# Boron–oxygen degradation and regeneration: three-state kinetics

**Model and conventions.** Boron–oxygen defects in boron-doped silicon occupy three states:

- A: annealed, recombination-inactive
- B: degraded, recombination-active
- C: regenerated, inactive and stable

$A(t)$, $B(t)$, $C(t)$ are the fractions of all defects in each state. Transitions are first order: A→B at rate $a$, B→A at rate $b$, B→C at rate $c$. All three rates are positive and constant in time, which presumes fixed temperature and fixed carrier density. No transition leaves C. The sample starts in A: $A(0)=1$, $B(0)=C(0)=0$.

## Problem 1: one equation for B

Write the rate equations and eliminate $A$.

**Solution.** Gain minus loss for each state:

$$A'=-aA+bB,\qquad B'=aA-(b+c)B,\qquad C'=cB .$$

The right-hand sides add to zero, so $A+B+C=1$ at all times.

Differentiate the second equation and insert the first:

$$B''=a(-aA+bB)-(b+c)B' .$$

The second equation also gives $aA=B'+(b+c)B$. Therefore

$$B''=-aB'-a(b+c)B+abB-(b+c)B' .$$

The terms in $abB$ cancel. With $S=a+b+c$,

$$B''+S\,B'+ac\,B=0 .$$

Initial data: $B(0)=0$ and, from the second rate equation, $B'(0)=a$.

## Problem 2: the two decay rates

Find the rates $r$ for which $e^{-rt}$ solves this equation. Show that they are real, distinct and positive, and locate them relative to $a$ and $c$.

**Solution.** Insertion gives $p(r)=r^2-Sr+ac=0$, with roots

$$f=\frac{S+\sqrt{S^2-4ac}}{2},\qquad s=\frac{S-\sqrt{S^2-4ac}}{2} .$$

The discriminant is

$$S^2-4ac=(a-c)^2+b^2+2b(a+c)>0 ,$$

so the roots are real and distinct, with $f>s$. Their sum $f+s=S$ and product $fs=ac$ are positive, so both are positive.

Evaluate $p$ at the two forward rates:

$$p(a)=-ab<0,\qquad p(c)=-bc<0 .$$

An upward parabola is negative between its roots. Hence $a$ and $c$ both lie between $s$ and $f$:

$$s<a<f,\qquad s<c<f .$$

The slow rate lies below the regeneration rate $c$.

## Problem 3: the degraded fraction

Determine $B(t)$ and check the limits $c\to0$ and $b\to0$.

**Solution.** Put $B=Pe^{-st}+Qe^{-ft}$. From $B(0)=0$, $Q=-P$. From $B'(0)=a$, $P(f-s)=a$. Thus

$$\boxed{B(t)=\frac{a}{f-s}\left(e^{-st}-e^{-ft}\right)}$$

- $c\to0$: $s\to0$ and $f\to a+b$, so $B\to\dfrac{a}{a+b}\left[1-e^{-(a+b)t}\right]$. This is degradation towards the A–B balance.
- $b\to0$, $a\neq c$: the two roots become $a$ and $c$, so $B\to\dfrac{a}{a-c}\left(e^{-ct}-e^{-at}\right)$. This is the chain A→B→C. The expression holds for either order of $a$ and $c$, because exchanging $f$ and $s$ leaves $B$ unchanged.

## Problem 4: maximum degradation

Find the time $t_p$ and height $B_p$ of the maximum.

**Solution.** The derivative is

$$B'=\frac{a}{f-s}\left(fe^{-ft}-se^{-st}\right).$$

It is positive while $e^{(f-s)t}<f/s$ and negative afterwards. The single maximum is at

$$t_p=\frac{\ln(f/s)}{f-s} .$$

There $e^{-ft_p}=(s/f)\,e^{-st_p}$. Insert this in $B$:

$$B_p=\frac{a}{f-s}\left(1-\frac sf\right)e^{-st_p}=\frac af\left(\frac sf\right)^{s/(f-s)} .$$

## Problem 5: what is not yet regenerated

Let $U=A+B=1-C$ be the fraction that can still be found in A or B. Find $U(t)$, $A(t)$, the late share of B in $U$, and a time after which $U<\varepsilon$, for $0<\varepsilon<1$.

**Solution.** Integrate $C'=cB$ from zero:

$$C=\frac{ac}{f-s}\left[\frac{1-e^{-st}}{s}-\frac{1-e^{-ft}}{f}\right].$$

With $ac=fs$ this becomes

$$U(t)=1-C=\frac{fe^{-st}-se^{-ft}}{f-s} .$$

Subtract $B$:

$$A(t)=\frac{(f-a)e^{-st}+(a-s)e^{-ft}}{f-s} .$$

Both coefficients are positive by Problem 2.

**Late share.** As $t\to\infty$ the terms in $e^{-ft}$ vanish relative to those in $e^{-st}$, so $B/U\to a/f$. The remaining share, $1-a/f$, sits in A and cannot regenerate until it returns to B. This explains the slow rate: $U'=-cB\to-c\,(a/f)\,U=-sU$.

**Sufficient time.** The second term of $U$ is negative, so $U<\dfrac{f}{f-s}e^{-st}$. The bound equals $\varepsilon$ at

$$t_\varepsilon=\frac1s\ln\frac{f}{(f-s)\,\varepsilon} .$$

Since $U'=-cB<0$ for $t>0$, $U$ stays below $\varepsilon$ from $t_\varepsilon$ on.

**Time integral.** $C$ rises from 0 to 1, and $C'=cB$, so

$$\int_0^\infty B\,dt=\frac1c ,$$

independent of $a$ and $b$.

## Problem 6: cell under forward bias at 160 °C

A model cell is held in the dark at 160 °C. Forward current injects electrons into its p-type base, of thickness $W=$ 0.015 cm. The current is regulated so that the excess density stays at $\Delta n=$ 10¹⁵ cm⁻³, uniform through the base. All injected carriers recombine in the base.

Assumed rates under these conditions:

- $a=$ 0.03 s⁻¹
- $b=$ 0.01 s⁻¹
- $c=$ 0.004 s⁻¹

Assumed lifetimes at the same temperature and $\Delta n$: $\tau_0=$ 2 × 10⁻⁴ s without active defects, and $\tau_d=$ 5 × 10⁻⁵ s for the defect contribution if every defect were in B.

Find the degradation peak, the time that ensures $U<\varepsilon=$ 0.01, and the current density $J(t)$ that the supply must deliver.

**Solution.**

**Rates.** Problem 2 gives $f=$ 0.0411 s⁻¹ and $s=$ 0.00292 s⁻¹. The ratio $s/c=a/f$ is 0.730: back-conversion to A reduces the late regeneration rate to this fraction of $c$.

**Peak.** Problem 4 gives $t_p=$ 69.3 s and $B_p=$ 0.597.

**Treatment time.** Problem 5 gives $t_\varepsilon=$ 1602 s.

Fractions $A$, $B$ and $C$ of all defects are plotted against time on a logarithmic axis, with the rates fixed at $a=$ 0.03 s⁻¹, $b=$ 0.01 s⁻¹ and $c=$ 0.004 s⁻¹. $B$ rises while $A$ empties, peaks at $t_p$ and then decays as $C$ takes over. By $t_\varepsilon$ nearly all defects are in C.

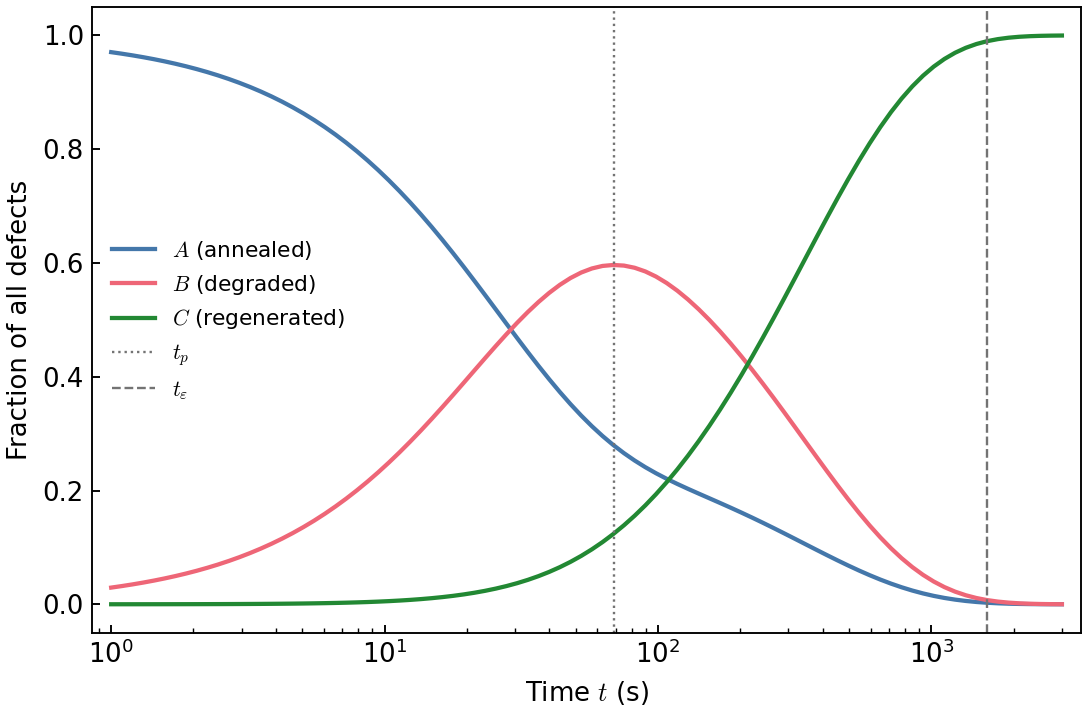

**Current.** At fixed carrier densities each B defect recombines carriers at a fixed rate, so its contribution is proportional to $B$:

$$\frac1\tau=\frac1{\tau_0}+\frac{B}{\tau_d} .$$

Carrier balance per unit area, with $q$ the elementary charge, reads

$$W\frac{d\Delta n}{dt}=\frac Jq-\frac{W\Delta n}{\tau} .$$

The left side is zero by regulation. Hence

$$J(t)=qW\Delta n\left[\frac1{\tau_0}+\frac{B(t)}{\tau_d}\right].$$

| Time | $A$ | $B$ | $C$ | $J$ (A/cm²) |
|---|---|---|---|---|
| $0$ | 1 | 0 | 0 | 0.0120 |
| $t_p$ | 0.278 | 0.597 | 0.125 | 0.0407 |
| $t_\varepsilon$ | 0.00270 | 0.00730 | 0.990 | 0.0124 |

The supply must reach 3.39 times the initial current at the peak. A constant current would let $\Delta n$ fall as $B$ rises, which would break the premise of fixed carrier density.

**Extra charge.** The defect term, integrated over all time with $\int_0^\infty B\,dt=1/c$, costs

$$Q_d=\frac{qW\Delta n}{\tau_d\,c} ,$$

which is 12.0 A s/cm².

**Remaining risk.** After $t_\varepsilon$, C is stable and $A+B<\varepsilon$. Even if all of this remainder moved into B, the lifetime at the same temperature and $\Delta n$ would stay above

$$\left(\frac1{\tau_0}+\frac{\varepsilon}{\tau_d}\right)^{-1} ,$$

which is 1.92 × 10⁻⁴ s. At the degradation peak the lifetime is 5.91 × 10⁻⁵ s. These values belong to the model cell with the assumed rates and lifetimes.